# Halving the gap of a hopping chain

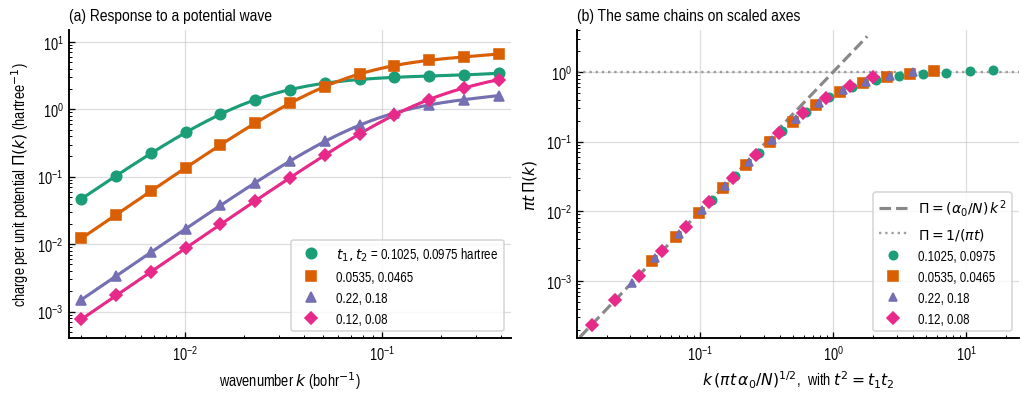

**Prediction.** Take the magenta chain and change its alternating hoppings from 0.12 and 0.08 to 0.11 and 0.09 hartree. Their sum stays fixed, while the band gap, $2(t_1-t_2)$, falls from 0.08 to 0.04 hartree. The new curve in panel (a) can be drawn without another calculation: it is the blue curve, doubled in height.

The reason is a change of energy unit. The new hoppings are exactly half the blue ones. These are model chains of independent electrons, one per atom, so halving every energy leaves the orbitals alone and doubles the charge moved per unit potential, $\Pi(k)$.

Now compare this doubled curve with the magenta one. At the left edge, blue already lies at about twice magenta, so halving the gap should raise the response nearly fourfold. Where blue and magenta cross, near $k=0.13$ bohr$^{-1}$, it should exactly double. At the right edge the rise should be less than a fifth, from about 2.8 to 3.2 hartree$^{-1}$. The gain fades smoothly because shorter waves mainly connect states separated by more than the gap.

In panel (b), the new points should fall exactly on the blue triangles, one for one at the same $k$. Both scaled axes are dimensionless, so a common factor in the hoppings drops out.

The left edge links two different experiments. An absorption edge gives the gap; a weak uniform field gives the polarizability per atom, $\alpha_0/N$, which is the coefficient of $k^2$ on the dashed line. Near a small gap, the squared position elements grow as $1/\text{gap}^2$ and the inverse excitation energies as $1/\text{gap}$, while the range of band states involved shrinks in proportion to the gap. Together they give $\alpha_0/N\propto1/\text{gap}^2$ at nearly fixed $t=\sqrt{t_1t_2}$. Halving the absorption energy should thus nearly quadruple this bare polarizability. Coulomb repulsion, absent here, would reduce the polarizability actually measured.